## Penetration of surface doping into a graphene stack

### Model and conventions

A thick stack of graphene layers lies on SiO$_2$. Positive charge in the oxide draws electrons into the stack. The coordinate $z$ starts at the oxide interface and points into the stack. The model rests on these premises:

1. The layers are electronically decoupled. Each keeps the linear bands $E=\pm\hbar v_F k$, with a degeneracy of 4 from spin and valley.
2. The layers have spacing $c$, and their charge is smeared into a continuous volume density.
3. The stack is semi-infinite, and deep inside it every layer is neutral.
4. The temperature is zero, and the Thomas-Fermi approximation holds: each layer has the density of a uniform layer with the same local Fermi energy.
5. The space between the layers has the absolute permittivity $\varepsilon$ along $z$.

The elementary charge $e$ is positive. The electrostatic potential $\phi(z)$ vanishes deep in the stack. In equilibrium the electrochemical potential is the same in all layers, so the Fermi energy measured from the local Dirac point is

$$U(z)=e\,\phi(z),\qquad U(0)=U_0>0,\qquad U(\infty)=0 .$$

A layer filled up to the wave number $k_F=U/(\hbar v_F)$ holds, per unit area,

$$n(U)=4\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{\pi}=\frac{U^2}{\pi\hbar^2v_F^2}. \tag{1}$$

The density in the surface layer is $n_0=n(U_0)$. The charge density in the volume is $-en/c$, so Poisson's equation reads

$$\phi''=\frac{e\,n}{\varepsilon c}\qquad\text{or}\qquad U''=\frac{e^2 n}{\varepsilon c}. \tag{2}$$

The task is to find $n$ as a function of depth.

### An attempt that is wrong

**The derivation in this subsection is wrong, and so is its result.**

The surface layer has the density of states

$$D_0=\left.\frac{dn}{dU}\right|_{U_0}=\frac{2U_0}{\pi\hbar^2v_F^2}.$$

The layers respond to the potential through this density of states, so

$$n=D_0\,U. \tag{3, wrong}$$

Poisson's equation (2) then becomes linear:

$$U''=\frac{U}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon c}{e^2D_0}}=\frac{\hbar v_F}{e}\sqrt{\frac{\pi\varepsilon c}{2U_0}} .$$

The solution that vanishes at large depth is $U=U_0e^{-z/\lambda}$. Inserting it in (1) gives the density

$$n(z)=n_0\,e^{-2z/\lambda}. \tag{4, wrong}$$

According to this result the doping ends in an exponential tail with the fixed decay length $\lambda/2$.

### The symptom

Gauss's law provides a check that needs no knowledge of the correct profile. The field vanishes deep in the stack. The displacement that enters at $z=0$ must therefore end on the electrons of the stack:

$$-\varepsilon\,\phi'(0)=\frac{e}{c}\int_0^\infty n\,dz . \tag{5}$$

For the attempt, the left side is $\varepsilon U_0/(e\lambda)$. The right side follows from (4) and is $e n_0\lambda/(2c)$. Their quotient is

$$\frac{\text{charge in the stack}}{\text{displacement at the surface}}
=\frac{e^2n_0\lambda^2}{2\varepsilon c\,U_0}
=\frac{n_0}{2D_0U_0}=\frac14 ,$$

because $D_0U_0=2n_0$. The electrons of profile (4) terminate one quarter of the displacement that its own potential requires. The other three quarters end nowhere, although the field has gone to zero. The potential and the density of the attempt thus contradict each other for every value of $U_0$, $c$, $\varepsilon$ and $v_F$.

### The faulty line

The contradiction enters at line (3). At the surface this line gives $n=D_0U_0=2n_0$, whereas (1) gives $n_0$. The attempt uses (3) to find the potential and (1) to find the density, and these are two different relations between the same quantities.

An expansion of (1) shows what happened. About the surface value,

$$n(U)=n_0+D_0\,(U-U_0)+\frac{(U-U_0)^2}{\pi\hbar^2v_F^2}.$$

The linear part is $D_0U-n_0$, not $D_0U$. Even with the constant restored, the line cannot follow the decay to neutrality: it reaches zero density at $U=U_0/2$, where (1) still gives $n_0/4$. An expansion about the neutral state does no better. There the density of states vanishes, the linear term is absent, and the first term is the quadratic one.

Nor does another choice of constant help. Take $n=KU$ with $K=n_0/U_0$, which gives the right surface density and satisfies (5) if the density is read from the same line. The tail is again exponential, now with the length

$$\ell(U_0)=\sqrt{\frac{\varepsilon c}{e^2K}}=\frac{\hbar v_F}{e}\sqrt{\frac{\pi\varepsilon c}{U_0}} .$$

Now cut the stack in thought at a depth $d$. The part below the cut is a semi-infinite stack with surface Fermi energy $U(d)$, so the same recipe must apply to it with $U(d)$ in place of $U_0$. It gives the length $\ell(U_0)\sqrt{U_0/U(d)}$, which is longer. The original exponential, however, continues below the cut with its old length. The recipe disagrees with itself wherever the cut is made. The cause is that $n/U=U/(\pi\hbar^2v_F^2)$ falls with depth: the less a layer is doped, the more weakly it screens. The nonlinear relation (1) has to stay in Poisson's equation.

### The mended derivation

With (1) in (2), the equation for the Fermi energy is

$$U''=A\,U^2,\qquad A=\frac{e^2}{\pi\varepsilon c\,\hbar^2v_F^2}. \tag{6}$$

The right side is never negative, so $U'$ never decreases with depth. Since $U$ tends to zero, the limit of $U'$ must be zero as well, and hence $U'\le 0$ throughout.

Multiply (6) by $U'$. Both sides become total derivatives:

$$\frac{d}{dz}\left(\frac{U'^2}{2}\right)=\frac{d}{dz}\left(\frac{A\,U^3}{3}\right).$$

Both brackets vanish at large depth, so the constant of integration is zero. With the negative root,

$$U'=-\sqrt{\frac{2A}{3}}\;U^{3/2}. \tag{7}$$

Separation of variables and integration from the surface to $z$ give

$$\frac{2}{\sqrt{U}}-\frac{2}{\sqrt{U_0}}=\sqrt{\frac{2A}{3}}\;z .$$

Multiplication by $\sqrt{U_0}/2$ turns this into

$$\sqrt{\frac{U_0}{U}}=1+\frac{z}{z_0},\qquad z_0=\sqrt{\frac{6}{A\,U_0}} .$$

The Fermi energy therefore falls as $U=U_0(1+z/z_0)^{-2}$. Because $n$ is proportional to $U^2$,

$$\boxed{\,n(z)=\frac{n_0}{(1+z/z_0)^4},\qquad z_0=\frac{\hbar v_F}{e}\sqrt{\frac{6\pi\varepsilon c}{U_0}}\,} \tag{8}$$

Here $U_0$ is an energy, in joules if the other quantities are in SI units. The permittivity of the oxide does not appear, since neither (6) nor its boundary values contain it once $U_0$ is given.

**Gauss's law.** The slope at the surface is $U'(0)=-2U_0/z_0$, so the displacement is $2\varepsilon U_0/(ez_0)$. The number of electrons per unit area in the whole stack is

$$N=\frac1c\int_0^\infty n\,dz=\frac{n_0z_0}{3c}. \tag{9}$$

With $z_0^2=6/(AU_0)$ and $n_0=U_0^2/(\pi\hbar^2v_F^2)$, the charge $eN$ equals $2\varepsilon U_0/(ez_0)$. Condition (5) is met.

**The cut.** A stack that begins at depth $d$ has surface energy $U(d)$. Its length parameter is

$$z_0\sqrt{\frac{U_0}{U(d)}}=z_0+d .$$

At a distance $s$ below the cut, the formula gives

$$U_0\left(\frac{z_0}{z_0+d}\right)^2\left(\frac{z_0+d}{z_0+d+s}\right)^2=\frac{U_0}{\left(1+\dfrac{d+s}{z_0}\right)^2},$$

which is the original profile at depth $d+s$. The power law passes the test that the exponential failed.

**The deep tail.** For $z\gg z_0$ the density approaches $n_0z_0^4/z^4$. In the product $n_0z_0^4$ the surface energy cancels:

$$n(z)\to\frac{36\pi\,\varepsilon^2c^2\hbar^2v_F^2}{e^4\,z^4}. \tag{10}$$

Stronger surface doping raises the density near the oxide but leaves this leading term of the tail unchanged.

### Size of the error

For the weakly doped stack on SiO$_2$, $U_0$ is 0.1 eV. The other parameters are assumed values of a model stack: $v_F$ is 10⁶ m/s, $c$ is 0.34 nm, and the relative permittivity between the layers is 3. The surface layer then holds 7.35 × 10¹¹ cm$^{-2}$ electrons. The correct length $z_0$ is 2.15 nm, while the attempt has $\lambda$ equal to 0.619 nm.

The two lengths are related by $z_0=\sqrt{12}\,\lambda$ for any parameters. With $x=z/z_0$, the correct density exceeds the wrong one by the factor

$$\frac{n_{\text{correct}}}{n_{\text{wrong}}}=\frac{e^{4\sqrt3\,x}}{(1+x)^4},$$

where $e$ in the numerator is the base of natural logarithms. The logarithm of this factor is zero at the surface and has the slope $4\sqrt3-4/(1+x)$, which is positive for all $x\ge0$. The attempt therefore underestimates the density at every depth below the surface, and the factor grows with depth.

How quickly do the two profiles part below the surface? The figure shows $n/n_0$ on a logarithmic scale against depth for the model stack, with $U_0$ = 0.1 eV, $v_F$ = 10⁶ m/s, $c$ = 0.34 nm and a relative permittivity of 3 between the layers. Both curves start at 1, but the wrong one falls along a straight line while the correct one bends away from it and flattens, so the gap widens all the way down.

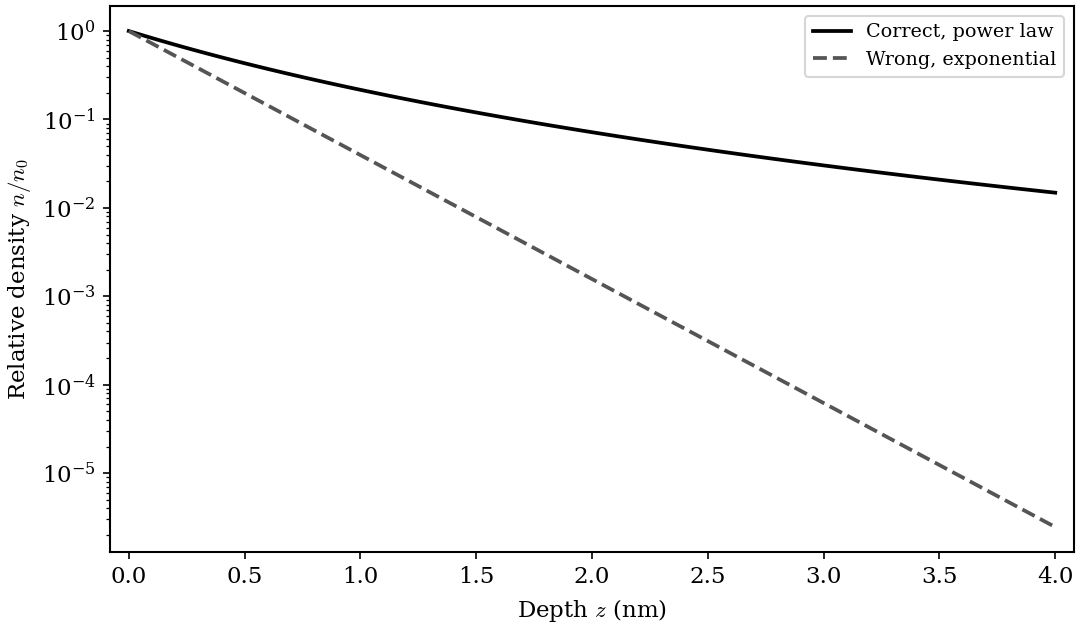

| Depth (nm) | Correct $n/n_0$ | Wrong $n/n_0$ | Correct / wrong |
|---|---|---|---|
| 0.5 | 0.433 | 0.199 | 2.17 |
| 1 | 0.216 | 0.0396 | 5.47 |
| 2 | 0.0717 | 0.00157 | 45.8 |
| 4 | 0.0149 | 2.46 × 10⁻⁶ | 6050 |

The total electron density matters for a conducting line. From (9) it is 1.55 × 10¹² cm$^{-2}$. Integration of the wrong profile (4) gives 6.69 × 10¹¹ cm$^{-2}$. The quotient of the two is

$$\frac{n_0z_0/(3c)}{n_0\lambda/(2c)}=\frac{2\sqrt{12}}{3}=\frac{4}{\sqrt3},$$

or 2.31, whatever the parameters. If the mobility $\mu$ is the same in all layers and independent of density, the sheet conductance is $e\mu N$. The attempt then overestimates the sheet resistance by the same factor.

Reading the total from the attempt's surface field instead gives $\varepsilon U_0/(e^2\lambda)$, which is 2.68 × 10¹² cm$^{-2}$. This is too large by $z_0/(2\lambda)=\sqrt3$. The two wrong totals differ by the factor 4 found in the symptom.

The error also affects the thickness that holds the doping. The fraction of the electrons deeper than $z$ is $(1+z/z_0)^{-3}$ in the correct profile and $e^{-2z/\lambda}$ in the wrong one. All but one tenth of the electrons lie within

$$z_0\left(10^{1/3}-1\right)\quad\text{(correct)},\qquad \frac{\lambda}{2}\ln 10\quad\text{(wrong)}.$$

These depths are 2.48 nm and 0.713 nm. In the thick stack, the layers within the depth taken from the exponential hold less than nine tenths of the electrons.

### When a linear response is justified

Replacing the premise of zero temperature by a temperature $T$ shows what linear screening requires. Electrons and holes are then both present, and the net electron density of a layer is

$$n=\frac{2(k_BT)^2}{\pi\hbar^2v_F^2}\int_0^\infty t\left[\frac{1}{e^{t-\eta}+1}-\frac{1}{e^{t+\eta}+1}\right]dt,\qquad \eta=\frac{U}{k_BT},$$

where $e$ in the integrand is again the base of natural logarithms. The integral is odd in $\eta$, and its linear term is $2\eta\ln2$. For $U\ll k_BT$ this gives

$$n\simeq\frac{4\ln2\;k_BT}{\pi\hbar^2v_F^2}\,U .$$

The coefficient is now nonzero at the neutral state and does not depend on depth. Poisson's equation is linear in this range, and $U$ decays exponentially with the length

$$\lambda_T=\frac{1}{\sqrt{4\ln2\;A\,k_BT}} .$$

This length contains the temperature and not $U_0$. It diverges as $T\to0$, where the power law takes over the whole tail.

For the model stack at 300 K, $\lambda_T$ is 1.03 nm. The zero-temperature profile falls to $U=k_BT$ at the depth

$$z_T=z_0\left(\sqrt{\frac{U_0}{k_BT}}-1\right),$$

which is 2.07 nm. The table above belongs to the zero-temperature model; result (8) applies under the condition $k_BT\ll U(z)$. Linearisation is justified under the opposite condition, $U(z)\ll k_BT$, and it must start from the neutral state rather than from the doped surface.